# Exponentially small ground energy in dynamically broken supersymmetry

I want the lowest eigenvalue of a factorised Hamiltonian whose superpotential has two simple zeros and the same sign at both ends of the line. My route is to invert the first-order factor, enclose the eigenvalue between two integrals, and evaluate these for well separated zeros. I then show that the same eigenvalue is the escape rate of an overdamped particle from a well.

## 1. Premises and conventions

I work on the whole real line in units with $\hbar=2m=1$, so that an energy has the dimension of an inverse length squared. Wave functions are real and square integrable, with scalar product $\langle f,h\rangle=\int fh\,dx$. For a real superpotential $W(x)$ I define

$$A=\frac{d}{dx}+W,\qquad A^\dagger=-\frac{d}{dx}+W ,$$

where $A$ acts on those $\psi$ for which both $\psi$ and $A\psi$ are square integrable. Multiplying out, with $(W\psi)'-W\psi'=W'\psi$, gives the partner Hamiltonians

$$H_-=A^\dagger A=-\frac{d^2}{dx^2}+W^2-W',\qquad H_+=AA^\dagger=-\frac{d^2}{dx^2}+W^2+W' .$$

The supercharge and the full Hamiltonian are

$$Q=\begin{pmatrix}0&0\\A&0\end{pmatrix},\qquad H=QQ^\dagger+Q^\dagger Q=\begin{pmatrix}H_-&0\\0&H_+\end{pmatrix}.$$

Since $\langle\psi,H_-\psi\rangle=\|A\psi\|^2$ and $\langle\psi,H_+\psi\rangle=\|A^\dagger\psi\|^2$, no energy is negative. I call supersymmetry broken when $H$ has no normalisable state of zero energy.

I make three assumptions about $W$.

1. It has the form $W=\lambda w(x)$, with a fixed smooth function $w$ and a strength $\lambda\ge1$.
2. The function $w$ has two zeros $a<b$, both simple, and no others. It is positive outside $[a,b]$.
3. There is a length $X$, with $-X<a<b<X$, such that $w$ does not decrease as I move outwards in either tail $|x|>X$, and $1/w$ is integrable over both tails.

The second assumption gives $W<0$ between the zeros and $W'(a)<0<W'(b)$. The case of two negative tails needs no separate treatment: the replacement $W\to-W$ exchanges $H_-$ and $H_+$ and leaves the spectrum of $H$ unchanged.

By *well separated* I mean the limit of large $\lambda$. The lengths $|W'(a)|^{-1/2}$ and $W'(b)^{-1/2}$ attached to the two zeros then shrink as $\lambda^{-1/2}$, while the distance $b-a$ stays fixed.

## 2. There is no state of zero energy

I introduce

$$U(x)=2\int_0^x W(y)\,dy,\qquad S=U(a)-U(b)=2\left|\int_a^b W\,dx\right| .$$

From the signs of $W$, the function $U$ rises to a local maximum at $a$, falls by $S$ to a local minimum at $b$, and rises again. In the tails $W$ is bounded below by a positive constant, so $U\to-\infty$ on the left and $U\to+\infty$ on the right, at least linearly.

A zero-energy state of $H_-$ must satisfy $A\psi=0$, and one of $H_+$ must satisfy $A^\dagger\psi=0$. These first-order equations have the solutions

$$\psi\propto e^{-U/2}\quad\text{and}\quad\psi\propto e^{+U/2},$$

respectively. The first diverges on the left and the second on the right. Neither is normalisable, so supersymmetry is broken for every $\lambda$.

An expansion about a single zero does not show this. If I replace $W$ by $W'(b)(x-b)$, then $H_-$ becomes a harmonic oscillator shifted down by $W'(b)$, with levels

$$(2n+1)W'(b)-W'(b)=2nW'(b),\qquad n=0,1,2,\dots$$

The lowest of these is zero. Linearising about $a$ does the same for $H_+$, with levels $2n|W'(a)|$. To find the true ground energy I therefore keep the whole function $W$.

## 3. Inverting the first-order factor

Because $U'=2W$, the factor $A$ can be written as

$$A\psi=e^{-U/2}\frac{d}{dx}\left(e^{U/2}\psi\right).$$

The equation $A\psi=f$ is then solved by one integration:

$$\psi(x)=(Kf)(x)=\int_{-\infty}^{x}e^{-[U(x)-U(y)]/2}f(y)\,dy .\tag{1}$$

The integral converges by the Cauchy–Schwarz inequality, since $e^{U/2}$ is square integrable towards $-\infty$. The kernel of $K$ is the exponential in (1) for $y<x$ and zero for $y>x$. The integral of its square is

$$M=\iint_{y<x}e^{U(y)-U(x)}\,dx\,dy .\tag{2}$$

To show that $M$ is finite I cover the region $y<x$ by three pieces.

- For $y>X$, monotonicity gives $U(x)-U(y)\ge2W(y)(x-y)$. The integral over $x$ is then at most $1/[2W(y)]$, which is integrable by the third assumption.
- For $x<-X$, it gives $U(x)-U(y)\ge2W(x)(x-y)$. The integral over $y$ is at most $1/[2W(x)]$, again integrable.
- What remains lies within $y\le X$, $x\ge-X$. It contributes at most $\int_{-\infty}^{X}e^{U}dy\,\int_{-X}^{\infty}e^{-U}dx$, and both factors converge.

Thus $K$ is a Hilbert–Schmidt operator, and $Kf$ is square integrable whenever $f$ is. Two solutions of $A\psi=f$ differ by a multiple of $e^{-U/2}$, which is not normalisable. Hence $Kf$ is the unique admissible solution, and $K=A^{-1}$. Taking adjoints and products,

$$H_-^{-1}=KK^\dagger,\qquad H_+^{-1}=K^\dagger K .$$

For a Hilbert–Schmidt operator $K$, the product $KK^\dagger$ is compact and its trace is the integral of the squared kernel. So $H_-$ has a complete orthonormal set of eigenfunctions $\psi_n$, with discrete eigenvalues $0<E_0\le E_1\le\dots$, and these obey the sum rule

$$\sum_{n=0}^\infty\frac1{E_n}=M .\tag{3}$$

The partner has the same levels. Indeed $H_+A\psi_n=AH_-\psi_n=E_nA\psi_n$, with $\|A\psi_n\|^2=E_n>0$, and $A^\dagger$ maps the eigenfunctions of $H_+$ back in the same way. The ground energy of $H$ is therefore $E_0$, and it occurs in both sectors.

## 4. Enclosing the ground energy

All terms of (3) are positive, so $1/E_0\le M$. For a bound in the other direction I use the fact that $1/E_0$, the largest eigenvalue of $KK^\dagger$, is the square of the operator norm of $K$. For any two unit vectors $u$ and $v$ this gives

$$\frac1{E_0}=\|K\|^2\ge\langle u,Kv\rangle^2 .$$

I choose $u$ and $v$ as the two non-normalisable solutions of Section 2, each cut off before it starts to diverge. Let $x_*$ be the point between $a$ and $b$ at which $U$ has fallen halfway,

$$U(a)-U(x_*)=U(x_*)-U(b)=\tfrac12S .$$

It is unique because $U$ decreases strictly between the zeros. With the convergent integrals

$$I_a=\int_{-\infty}^{x_*}e^{U}dy,\qquad I_b=\int_{x_*}^{\infty}e^{-U}dx$$

and the unit step function $\theta$, the two unit vectors are

$$u(x)=I_b^{-1/2}e^{-U(x)/2}\,\theta(x-x_*),\qquad v(y)=I_a^{-1/2}e^{U(y)/2}\,\theta(x_*-y).$$

Wherever $u(x)v(y)$ is nonzero I have $y<x_*<x$, so the restriction $y<x$ in the kernel is met and the double integral factorises:

$$\langle u,Kv\rangle=\frac{1}{\sqrt{I_aI_b}}\int_{x_*}^\infty e^{-U(x)}dx\int_{-\infty}^{x_*}e^{U(y)}dy=\sqrt{I_aI_b}.\tag{4}$$

Writing $M_0=I_aI_b$, I obtain the enclosure

$$\frac1M\le E_0\le\frac1{M_0}.\tag{5}$$

It holds for every $\lambda$ allowed by the premises.

The product $M_0$ is the part of the integral (2) that comes from the quadrant $y<x_*<x$. The remainder $R=M-M_0$ comes from the two wedges $y<x<x_*$ and $x_*<y<x$. I measure the width of the enclosure by

$$\varepsilon=\frac{R}{M_0},$$

so that the upper bound in (5) is $1+\varepsilon$ times the lower one.

The same remainder controls the excited levels. Subtracting $1/E_0\ge M_0$ from the sum rule leaves

$$\sum_{n\ge1}\frac1{E_n}\le R,\qquad\text{hence}\qquad\frac{E_1}{E_0}\ge\frac{M_0}{R}=\frac1\varepsilon .\tag{6}$$

## 5. Well separated zeros

**The product $M_0$.** On $x>x_*$ the function $U$ has its global minimum at $b$. That minimum is nondegenerate and $U$ is proportional to $\lambda$, so Laplace's method applies to $I_b$. I put $\eta=x-b$ and $\beta_k=U^{(k)}(b)$, and expand:

$$e^{-U}=e^{-U(b)}e^{-\beta_2\eta^2/2}\left[1-\frac{\beta_3\eta^3}{6}-\frac{\beta_4\eta^4}{24}+\frac{\beta_3^2\eta^6}{72}+\dots\right].$$

Odd powers integrate to zero against the Gaussian. The even moments are $\overline{\eta^4}=3/\beta_2^2$ and $\overline{\eta^6}=15/\beta_2^3$, so

$$I_b=e^{-U(b)}\sqrt{\frac{2\pi}{\beta_2}}\left[1+\frac{5\beta_3^2}{24\beta_2^3}-\frac{\beta_4}{8\beta_2^2}+O(\lambda^{-2})\right].\tag{7}$$

Each $\beta_k$ is proportional to $\lambda$, which makes both displayed corrections of order $1/\lambda$. Since $\beta_2=2W'(b)$, the square root equals $\sqrt{\pi/W'(b)}$.

On $y<x_*$ the function $U$ has its global maximum at $a$. The same calculation with $-U$ in place of $U$ gives $I_a=e^{U(a)}\sqrt{\pi/|W'(a)|}\,[1+O(1/\lambda)]$. Multiplying the two results,

$$M_0=\frac{\pi\,e^{S}}{\sqrt{|W'(a)W'(b)|}}\left[1+O(1/\lambda)\right].\tag{8}$$

**The remainder $R$.** I claim that $U(y)-U(x)\le S/2$ throughout both wedges. Take first $y<x<x_*$. If $x\le a$, then $U$ increases from $y$ to $x$ and the difference is negative. If $a<x<x_*$, then $U(y)\le U(a)$ and $U(x)\ge U(x_*)$, so the difference is at most $S/2$.

Now take $x_*<y<x$. If $y\ge b$, the difference is again negative. If $y<b$, then $U(y)\le U(x_*)$ and $U(x)\ge U(b)$, which completes the proof of the claim.

Let a bar denote a value at $\lambda=1$, so that $U=\lambda\bar U$ and $S=\lambda\bar S$. The point $x_*$ does not depend on $\lambda$. In the wedges I split the integrand into two factors and apply the claim to the first:

$$e^{U(y)-U(x)}=e^{(\lambda-1)[\bar U(y)-\bar U(x)]}\,e^{\bar U(y)-\bar U(x)}\le e^{(\lambda-1)\bar S/2}\,e^{\bar U(y)-\bar U(x)} .$$

Integration gives $R\le\bar R\,e^{-\bar S/2}e^{S/2}$, where $\bar R$ is finite by Section 3. According to (8), $M_0$ grows as $e^S/\lambda$. Therefore

$$\varepsilon=O\!\left(\lambda e^{-S/2}\right).\tag{9}$$

**The result.** By (9) the relative width of the enclosure (5) vanishes faster than any power of $1/\lambda$. The expansion of $E_0$ is thus that of $1/M_0$, and (8) gives

$$\boxed{E_0=\frac1\pi\sqrt{|W'(a)W'(b)|}\;\exp\!\left(-2\left|\int_a^bW\,dx\right|\right)\left[1+O(1/\lambda)\right]}\tag{10}$$

under the three assumptions of Section 1, as $\lambda\to\infty$. The formula is unchanged by $W\to-W$, so it covers two negative tails as well.

The energy in (10) is proportional to $\lambda e^{-\lambda\bar S}$ at leading order. Every coefficient of its asymptotic series in powers of $1/\lambda$ therefore vanishes, although $E_0$ is strictly positive. This is what I mean by *dynamical* breaking. By (6) and (9), the ratio $E_1/E_0$ grows exponentially in the same limit.

## 6. The quadratic superpotential

I now take $W=g(x^2-c^2)$ with $g>0$, $c>0$ and $gc^3\ge1$. In the variable $\xi=x/c$,

$$c^2H_-=-\frac{d^2}{d\xi^2}+G^2(\xi^2-1)^2-2G\xi,\qquad G=gc^3 .\tag{11}$$

This is the problem of Section 1 with $w=\xi^2-1$ and $\lambda=G\ge1$, and all three assumptions hold. In the original variable the zeros are $a=-c$ and $b=c$, with $|W'(a)|=W'(b)=2gc$. Further,

$$U=2g\left(\frac{x^3}{3}-c^2x\right),\qquad S=2g\int_{-c}^{c}(c^2-x^2)\,dx=\frac{8gc^3}{3}.$$

Because $U$ is odd, $x_*=0$ and $I_a=I_b$. The upper bound on $E_0$ is then fixed by

$$M_0=c^2\left[\int_0^\infty e^{-2G(\xi^3/3-\xi)}\,d\xi\right]^2 .\tag{12}$$

In (7) I have $\beta_2=4gc$, $\beta_3=4g$ and $\beta_4=0$. The relative correction to $I_b$ is $5/(96gc^3)=5/(36S)$. Squaring doubles it and taking the reciprocal reverses its sign:

$$E_0=\frac{2gc}{\pi}\,e^{-8gc^3/3}\left[1-\frac{5}{18S}+O(S^{-2})\right].\tag{13}$$

The lower bound can be put in closed form. I change variables in (2) to $r=x-y>0$ and $s=(x+y)/2$, with unit Jacobian. Since $x^3-y^3=3rs^2+r^3/4$,

$$U(x)-U(y)=2g\left(rs^2+\frac{r^3}{12}-c^2r\right).$$

The integral over $s$ is Gaussian and leaves

$$M=\int_0^\infty\sqrt{\frac{\pi}{2gr}}\;e^{2gc^2r-gr^3/6}\,dr .$$

I substitute $\sigma=(2g)^{1/3}r$, which turns the exponent into $z\sigma-\sigma^3/12$ with $z=(2G)^{2/3}$. For real $z$ the Airy functions have the integral representation

$$\mathrm{Ai}^2(z)+\mathrm{Bi}^2(z)=\pi^{-3/2}\int_0^\infty\sigma^{-1/2}e^{z\sigma-\sigma^3/12}\,d\sigma ,$$

and so

$$M=\frac{\pi^2c^2}{z}\left[\mathrm{Ai}^2(z)+\mathrm{Bi}^2(z)\right].\tag{14}$$

## 7. The same eigenvalue as an escape rate

Consider a Brownian particle moving along $x$ in a potential $\Phi(x)$ at temperature $T$. My premises are overdamped motion, a constant drag coefficient $\gamma$, and the Einstein relation $D=k_BT/\gamma$ for the diffusion coefficient. The probability density $p$ then has the current $-D\,\partial_xp-\Phi'p/\gamma$, and the continuity equation is the Smoluchowski equation

$$\partial_tp=D\,\partial_x\!\left(\partial_xp+\frac{\Phi'}{k_BT}\,p\right).$$

I choose the zero of the potential so that $\Phi(0)=0$ and identify

$$W=\frac{\Phi'}{2k_BT},\qquad U=\frac{\Phi}{k_BT},$$

requiring this $W$ to satisfy Section 1. The well is at $b$, the barrier top is at $a$, and escape is to the left. The barrier height is $\Delta\Phi=\Phi(a)-\Phi(b)=S\,k_BT$.

Now I substitute $p=e^{-U/2}\psi$. The bracket in the Smoluchowski equation becomes $e^{-U/2}A\psi$. For any function $\chi$, moreover, $\partial_x(e^{-U/2}\chi)=-e^{-U/2}A^\dagger\chi$. Combining the two identities,

$$\partial_t\psi=-DA^\dagger A\,\psi=-DH_-\psi .$$

As the boundary condition I require $\psi$ to be square integrable. Each mode $\psi_n$ then decays at the rate $DE_n$.

To identify the escape rate I need the weight of the slowest mode. I start the particle with the Boltzmann distribution restricted to the well side, $p(x,0)=e^{-U}\theta(x-x_*)/I_b$, which means $\psi(x,0)=I_b^{-1/2}u(x)$. The probability of finding it on that side at time $t$ is

$$P(t)=\int_{x_*}^\infty p\,dx=\langle u,e^{-DH_-t}u\rangle=\sum_nq_ne^{-DE_nt},\qquad q_n=\langle\psi_n,u\rangle^2 .$$

The weights $q_n$ are non-negative and add up to one. By the Cauchy–Schwarz inequality and (4),

$$\sum_n\frac{q_n}{E_n}=\langle u,KK^\dagger u\rangle=\|K^\dagger u\|^2\ge\langle u,Kv\rangle^2=M_0 .$$

By (5) and (6), the same sum is at most $q_0M+R$. Comparing the two estimates,

$$q_0\ge\frac{M_0-R}{M_0+R}=\frac{1-\varepsilon}{1+\varepsilon}\ge1-2\varepsilon .$$

Keeping the first term of $P(t)$ gives a lower bound, and replacing every $E_n$ by $E_0$ gives an upper bound. For all $t\ge0$,

$$(1-2\varepsilon)\,e^{-\Gamma t}\le P(t)\le e^{-\Gamma t},\qquad\Gamma=DE_0 .\tag{15}$$

The well thus empties as a single exponential, to within the relative amount $2\varepsilon$. Finally I insert $W'=\Phi''/(2k_BT)$ and $D=k_BT/\gamma$ into (10). The leading term of $\Gamma$ is

$$\Gamma_K=\frac{\sqrt{|\Phi''(a)|\,\Phi''(b)}}{2\pi\gamma}\,e^{-\Delta\Phi/k_BT},\tag{16}$$

which is the overdamped Kramers rate.

## 8. A silica bead escaping an optical trap in water

I model the bead as a sphere of assumed radius $\rho$ = 500 nm, in water of assumed viscosity $\mu$ = 0.001 Pa s, at $T$ = 300 K. For the drag I take Stokes' law for a no-slip sphere in creeping flow through an unbounded liquid, $\gamma=6\pi\mu\rho$. Along the escape direction I assume that the trap has the cubic potential

$$\Phi(x)=\frac{\kappa}{2c}\left(\frac{x^3}{3}-c^2x\right),$$

with an assumed stiffness $\kappa=\Phi''(c)$ = 10⁻⁶ N/m and an assumed half-distance $c$ = 250 nm between well and barrier top. All the numbers that follow belong to this model.

The superpotential is that of Section 6, with

$$g=\frac{\kappa}{4ck_BT},\qquad\Delta\Phi=\frac23\kappa c^2,\qquad\Gamma_K=\frac{\kappa}{2\pi\gamma}\,e^{-S}.$$

The inputs give $\gamma$ = 9.42 × 10⁻⁹ kg/s and $D$ = 4.39 × 10⁻¹³ m²/s. The strength is $G$ = 3.77, and the barrier in units of $k_BT$ is $S$ = 10.06.

For a value of $E_0$ independent of the integrals, I also diagonalise (11) in a sinc basis on the grid $\xi_j=jh$, with $h=1/8$ and $|j|\le24$. In this basis $-d^2/d\xi^2$ has the diagonal elements $\pi^2/(3h^2)$ and the off-diagonal elements $2(-1)^{j-k}/[h^2(j-k)^2]$. I represent the potential term by its values at the grid points.

| Evaluation of the escape rate | Rate in s⁻¹ |
|---|---|
| Leading term $\Gamma_K$, from (16) | 7.2225 × 10⁻⁴ |
| With the first correction, from (13) | 7.0230 × 10⁻⁴ |
| Upper bound $D/M_0$, from (12) | 7.0197 × 10⁻⁴ |
| Diagonalisation of (11) | 7.0007 × 10⁻⁴ |
| Lower bound $D/M$, from (14) | 7.0003 × 10⁻⁴ |

The diagonalised value lies inside the enclosure, whose relative width is $\varepsilon$ = 0.28 %. The leading Kramers term exceeds the diagonalised value by 3.2 %, of which the first correction $5/(18S)$ accounts for 2.8 %. The lower bound (6) on $E_1/E_0$ is 360, and the diagonalisation gives 1.2 × 10⁵ for this ratio.

Compared with the leading term $\Gamma_K$, the two bounds and the corrected rate from (13) depend on the barrier $S$ alone, and I plot these three ratios from $G=1$ upwards, with the diagonalised value for the bead at $S$ = 10.06. The enclosure is wide for a low barrier but closes exponentially as $S$ grows. Both bounds then follow $1-5/(18S)$, so they meet each other long before they approach the Kramers value.

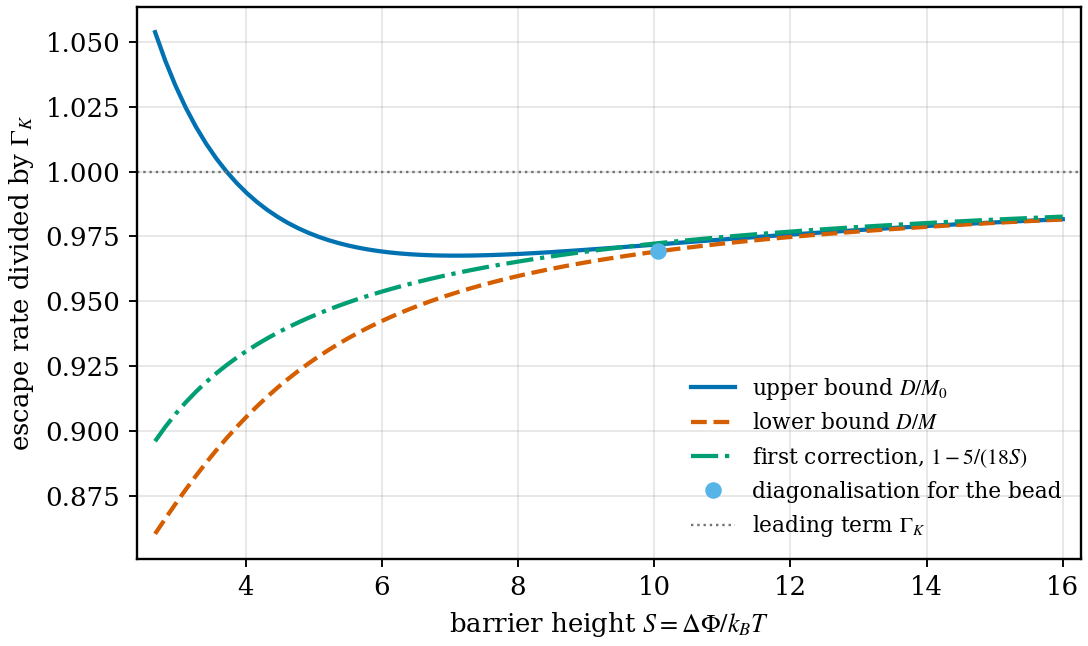

By (15) and the two bounds on the rate, the probability of finding the bead on the trap side after 600 s lies between 0.653 and 0.657. The lifetime $1/\Gamma$ of the model bead in its trap lies between 1425 s and 1429 s.